# Exchange-correlation stress in LDA and GGA: comments in the margin

The line to be annotated is

$$V\sigma^{xc}_{ab}=\delta_{ab}\Big[E_{xc}-\int_V n\,v_{xc}\,d^3r\Big]-\int_V\frac{\partial f}{\partial(\partial_a n)}\,\partial_b n\,d^3r ,\qquad E_{xc}=\int_V f(n,\nabla n)\,d^3r .$$

The premises are these.

- The crystal is periodic, $V$ is the volume of its cell, and $n(\mathbf r)$ is a smooth, positive, spin-unpolarised electron density.
- The function $f$ is smooth. In the local density approximation (LDA) it depends on $n$ alone. In a generalised gradient approximation (GGA) it depends on $n$ and on $q=|\nabla n|^2$.
- All of $n$ comes from the Kohn–Sham orbitals, so no fixed core density enters $f$.
- The abbreviations are $g_a=\partial_a n$, $f_n=\partial f/\partial n$ and $f_{g_a}=\partial f/\partial g_a$.

## Comment 1. On "stress": sign and strain

A homogeneous strain moves each point $\mathbf r$ to $\mathbf r'=F\mathbf r$ with $F=1+\varepsilon$, or in components

$$r'_a=r_a+\sum_b\varepsilon_{ab}r_b .$$

The nine numbers $\varepsilon_{ab}$ are varied independently. The stress is

$$\sigma_{ab}=\frac1V\frac{\partial E}{\partial\varepsilon_{ab}}\Big|_{\varepsilon=0}.$$

With this sign a positive diagonal component means that stretching costs energy, which is tension. The pressure is $-\tfrac13\sum_a\sigma_{aa}$. The ions keep their fractional coordinates.

## Comment 2. On the density that is differentiated

Under strain the self-consistent density does not merely stretch; it also relaxes. The formula ignores the relaxation, and the reason is the variational principle.

Write each orbital of the strained cell as

$$\psi_i(\mathbf r')=J^{-1/2}\varphi_i(F^{-1}\mathbf r'),\qquad J=\det F .$$

Since $d^3r'=J\,d^3r$, the $\psi_i$ are orthonormal in the strained cell exactly when the $\varphi_i$ are orthonormal in the reference cell. The set of admissible $\varphi_i$ and occupations $w_i$ therefore does not depend on $\varepsilon$. Let $\mathcal E[\varepsilon;\varphi,w]$ be the total energy, and let its minimiser depend smoothly on strain. Take one strain component $t$ and follow the minimiser $(\varphi(t),w(t))$. Then

$$\frac{d}{dt}\mathcal E[t;\varphi(t),w(t)]\Big|_0=\frac{\partial}{\partial t}\mathcal E[t;\varphi(0),w(0)]\Big|_0+\frac{d}{dt}\mathcal E[0;\varphi(t),w(t)]\Big|_0 .$$

In the last term the strain is zero, and the energy has its minimum at $t=0$. That term vanishes. What remains is the derivative at fixed $\varphi_i$ and $w_i$, for which the density $\sum_i w_i|\psi_i|^2$ becomes

$$n'(\mathbf r')=\frac{n(\mathbf r)}{J},\qquad \mathbf r'=F\mathbf r .$$

The cancellation concerns the total energy. A further change $\delta n$ of the density would alter the exchange-correlation part by $\int v_{xc}\,\delta n$, and the other energy terms would compensate it. The exchange-correlation stress is thus a share of the total stress, defined by the stretched density above.

## Comment 3. On the missing factor $1/J$

The factor $1/J$ conserves the number of electrons:

$$\int_{V'}n'\,d^3r'=\int_V\frac nJ\,J\,d^3r=\int_V n\,d^3r .$$

Without it, a dilatation would add electrons, and the term with $n\,v_{xc}$ would be lost from the result.

## Comment 4. On the gradient in the strained cell

The chain rule with $\mathbf r=F^{-1}\mathbf r'$ gives

$$g'_c=\frac{\partial n'}{\partial r'_c}=\frac1J\sum_d\frac{\partial r_d}{\partial r'_c}\,g_d=\frac1J\sum_d(F^{-1})_{dc}\,g_d .$$

The gradient transforms with the transposed inverse of $F$. To first order in strain,

$$J=1+\sum_a\varepsilon_{aa},\qquad F^{-1}=1-\varepsilon .$$

The first relation holds because every product in the determinant other than the diagonal one contains at least two off-diagonal factors. The second holds because $(1+\varepsilon)(1-\varepsilon)=1-\varepsilon^2$. With $\operatorname{tr}\varepsilon=\sum_a\varepsilon_{aa}$ the first-order changes at a given material point are

$$\delta n=-n\operatorname{tr}\varepsilon,\qquad \delta g_c=-g_c\operatorname{tr}\varepsilon-\sum_d\varepsilon_{dc}\,g_d .$$

## Comment 5. On "differentiating, one finds"

Mapped back to the reference cell, the energy is

$$E_{xc}(\varepsilon)=\int_{V'}f(n',\mathbf g')\,d^3r'=J\int_V f\big(n+\delta n,\;\mathbf g+\delta\mathbf g\big)\,d^3r .$$

The domain of integration is now fixed, so the derivative acts on the prefactor and the integrand alone. To first order,

$$\delta E_{xc}=\operatorname{tr}\varepsilon\int_V f\,d^3r+\int_V\Big[f_n\,\delta n+\sum_c f_{g_c}\,\delta g_c\Big]d^3r .$$

Insert the changes from Comment 4:

$$\delta E_{xc}=\operatorname{tr}\varepsilon\int_V\Big[f-n f_n-\sum_c g_c f_{g_c}\Big]d^3r-\sum_{cd}\varepsilon_{dc}\int_V f_{g_c}\,g_d\,d^3r .$$

The coefficient of $\varepsilon_{ab}$ is found by setting $d=a$ and $c=b$ in the last sum:

$$V\sigma^{xc}_{ab}=\delta_{ab}\int_V\Big[f-n f_n-\sum_c g_c f_{g_c}\Big]d^3r-\int_V f_{g_b}\,g_a\,d^3r .$$

## Comment 6. On how $v_{xc}$ enters

The potential is the functional derivative. For a periodic variation $\eta$ of the density at fixed cell,

$$\delta E_{xc}=\int_V\big[f_n\,\eta+\mathbf f_g\cdot\nabla\eta\big]d^3r=\int_V\big[f_n-\nabla\cdot\mathbf f_g\big]\eta\,d^3r .$$

The surface term $\oint\eta\,\mathbf f_g\cdot d\mathbf S$ vanishes, because the integrand is equal on opposite faces of the cell while the outward normals are opposite. Hence

$$v_{xc}=f_n-\nabla\cdot\mathbf f_g .$$

Multiply by $n$, integrate, and integrate by parts once more with the same argument:

$$\int_V n\,v_{xc}\,d^3r=\int_V\Big[n f_n+\sum_c g_c f_{g_c}\Big]d^3r .$$

The right side is what the bracket of Comment 5 subtracts from $\int f$. This yields $\delta_{ab}[E_{xc}-\int n\,v_{xc}]$.

A trap lies here. The symbol $v_{xc}$ in the bracket is the full potential, including its divergence term. If $f_n$ is put in its place, the isotropic term $-\delta_{ab}\int\mathbf g\cdot\mathbf f_g$ must be written separately.

## Comment 7. On the order of the indices

Comment 5 ends with $f_{g_b}g_a$, whereas the annotated line has $f_{g_a}g_b$. For a GGA the two agree. Since $f$ depends on the gradient through $q=\sum_c g_c^2$,

$$f_{g_a}=2\,\frac{\partial f}{\partial q}\,g_a,\qquad f_{g_a}g_b=2\,\frac{\partial f}{\partial q}\,g_a g_b=f_{g_b}g_a .$$

This completes the derivation of the opening line. The tensor is symmetric, so an infinitesimal rotation, which has antisymmetric $\varepsilon$, leaves $E_{xc}$ unchanged to first order.

## Comment 8. On "the LDA part is hydrostatic"

If $f$ depends on $n$ alone, then $\mathbf f_g=0$ and

$$V\sigma^{\rm LDA}_{ab}=\delta_{ab}\int_V\big[f-n f_n\big]d^3r .$$

This is a multiple of the unit tensor for every density, however anisotropic. The reason is visible in Comment 5: a strain with $\operatorname{tr}\varepsilon=0$ moves volume elements about but changes neither their size nor the density inside them, to first order. A local functional registers nothing else.

In a GGA the same strain still alters the gradients. The traceless part of the exchange-correlation stress is therefore the traceless part of

$$-\frac2V\int_V\frac{\partial f}{\partial q}\,g_a g_b\,d^3r .$$

Two qualifications follow. This term also has a trace, so it contributes to the pressure as well. And if the density has cubic symmetry, a symmetric second-rank tensor is isotropic, so the traceless part vanishes there too.

## Comment 9. A worked functional: gradient-expanded exchange

Take exchange alone, expanded to second order in the gradient:

$$f=-C n^{4/3}\,(1+\mu s^2),\qquad s=\frac{|\nabla n|}{2k_F n},\qquad k_F=(3\pi^2 n)^{1/3},$$

with $\mu=10/81$ and

$$C=\frac34\Big(\frac3\pi\Big)^{1/3}\frac{e^2}{4\pi\varepsilon_0}.$$

Inserting $s$ gives

$$f=-C n^{4/3}-D\,\frac{|\nabla n|^2}{n^{4/3}},\qquad D=\frac{\mu C}{4(3\pi^2)^{2/3}} .$$

The derivatives are

$$f_n=-\tfrac43 C n^{1/3}+\tfrac43 D\,\frac{|\nabla n|^2}{n^{7/3}},\qquad f_{g_a}=-2D\,\frac{g_a}{n^{4/3}} .$$

For a density that varies along $x$ alone, the potential $f_n-\partial_x f_{g_x}$ becomes

$$v_x=-\tfrac43 C n^{1/3}+2D\,\frac{\partial_x^2 n}{n^{4/3}}-\tfrac43 D\,\frac{(\partial_x n)^2}{n^{7/3}} .$$

Now evaluate the isotropic bracket of Comment 5. The local part contributes $(-1+\tfrac43)Cn^{4/3}=\tfrac13Cn^{4/3}$. The gradient part contributes $(-1-\tfrac43+2)D|\nabla n|^2/n^{4/3}=-\tfrac13D|\nabla n|^2/n^{4/3}$. With angle brackets for the average over the cell,

$$\sigma_{ab}=\delta_{ab}\Big[\tfrac13C\langle n^{4/3}\rangle-\tfrac13D\Big\langle\frac{|\nabla n|^2}{n^{4/3}}\Big\rangle\Big]+2D\Big\langle\frac{g_a g_b}{n^{4/3}}\Big\rangle .$$

The trace offers a check. It equals $C\langle n^{4/3}\rangle+(-1+2)D\langle|\nabla n|^2/n^{4/3}\rangle=-E_x/V$. Scaling demands the same: when all lengths grow by a factor $\lambda$, $n$ falls as $\lambda^{-3}$ and $|\nabla n|$ as $\lambda^{-4}$, so both terms of $f$ fall as $\lambda^{-4}$. The volume grows as $\lambda^3$. Thus $E_x\propto1/\lambda$, and its derivative at $\lambda=1$ is $-E_x$.

## Comment 10. A single cosine wave

Let the density be

$$n(x)=n_0\,[1+A\cos Gx],\qquad 0<A<1 .$$

With $\theta=Gx$ define the averages over one period

$$I_1=\big\langle(1+A\cos\theta)^{4/3}\big\rangle,\qquad I_2=\Big\langle\frac{\sin^2\theta}{(1+A\cos\theta)^{4/3}}\Big\rangle .$$

Since $g_x=-n_0AG\sin\theta$ and $g_y=g_z=0$,

$$\Big\langle\frac{g_x^2}{n^{4/3}}\Big\rangle=n_0^{2/3}A^2G^2I_2 .$$

Let $k_F$ from here on denote its value at $n_0$, and set $s_0=AG/(2k_F)$. The definition of $D$ then gives $D\,n_0^{2/3}A^2G^2=\mu s_0^2\,Cn_0^{4/3}$, so that

$$\sigma_{xx}=\tfrac13Cn_0^{4/3}\big[I_1+5\mu s_0^2I_2\big],\qquad \sigma_{yy}=\sigma_{zz}=\tfrac13Cn_0^{4/3}\big[I_1-\mu s_0^2I_2\big].$$

The difference contains no local term:

$$\sigma_{xx}-\sigma_{yy}=2\mu s_0^2\,Cn_0^{4/3}\,I_2 .$$

For weak modulation expand in $A$. Odd powers average to zero, because $\theta\to\theta+\pi$ reverses $\cos\theta$ and preserves $\sin^2\theta$. With $\langle\cos^2\theta\rangle=\tfrac12$ and $\langle\sin^2\theta\cos^2\theta\rangle=\tfrac18$,

$$I_1=1+\tfrac12\cdot\tfrac43\cdot\tfrac13\cdot\tfrac12A^2+O(A^4)=1+\tfrac19A^2+O(A^4),$$

$$I_2=\tfrac12+\tfrac12\cdot\tfrac43\cdot\tfrac73\cdot\tfrac18A^2+O(A^4)=\tfrac12+\tfrac7{36}A^2+O(A^4).$$

To leading order, therefore,

$$\sigma_{xx}-\sigma_{yy}\simeq\mu s_0^2\,Cn_0^{4/3}.$$

## Comment 11. On "but the off-diagonal elements are zero"

In the axes used so far $g_xg_y=0$, and the tensor is diagonal. Unequal diagonal elements are nevertheless a shear stress, seen from other axes. Turn the axes by an eighth of a turn about $z$, so that the wave vector has equal components along the new axes $1$ and $2$. Then $g_1g_2=\tfrac12|\nabla n|^2$, and

$$\sigma_{12}=2D\Big\langle\frac{g_1g_2}{n^{4/3}}\Big\rangle=\tfrac12(\sigma_{xx}-\sigma_{yy}).$$

## Comment 12. Numbers for a model wiring metal

Consider the conduction electrons of a model wiring metal with an assumed mean density $n_0=$ 0.18 Å$^{-3}$, an assumed relative modulation $A=$ 0.1 and an assumed period $2\pi/G=$ 2.5 Å. The functional is that of Comment 9, and the results belong to this model.

The intermediate quantities are:

- $k_F=$ 1.75 Å$^{-1}$ and $G=$ 2.51 Å$^{-1}$, hence $s_0=$ 0.0719;
- $Cn_0^{4/3}=$ 1.08 eV/Å$^3$, or 173 GPa;
- $I_1=$ 1.00111 and $I_2=$ 0.50196 by numerical integration.

The exchange stresses follow from Comment 10:

| Quantity | Value in GPa |
|---|---|
| $\sigma_{xx}$ | 57.881 |
| $\sigma_{yy}=\sigma_{zz}$ | 57.770 |
| $\sigma_{xx}-\sigma_{yy}$ | 0.111 |
| $\sigma_{12}$ in the turned axes | 0.0555 |

The leading-order formula gives 0.111 GPa for the difference $\sigma_{xx}-\sigma_{yy}$.

The full result and the leading-order formula run together at weak modulation and separate as $A$ grows, with the full result the larger. Plotted is the difference $\sigma_{xx}-\sigma_{yy}$ against $A$, with the mean density held at 0.18 Å$^{-3}$ and the period at 2.5 Å.

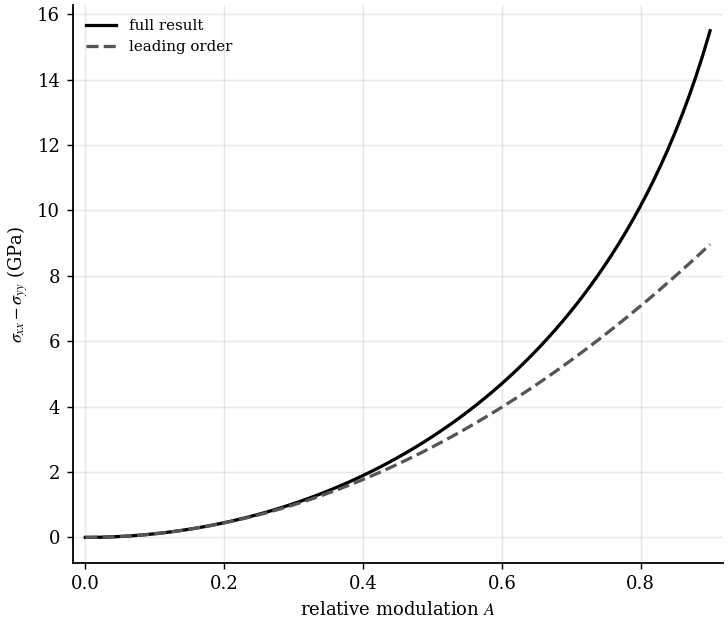

The same difference can be obtained without the stress formula. Stretch the cell by a strain of ±0.001, first along $x$ and then along $y$, carry the density along as in Comment 2, integrate $f$ over each strained cell, and take central differences of the energy. The result is 0.111 GPa.

Both diagonal stresses are positive, so the exchange energy resists stretching in every direction. It resists more strongly along the wave vector: stretching along $x$ flattens the wave and so weakens the negative gradient term in $f$. With $\mu=0$ the difference, and with it $\sigma_{12}$, would be zero.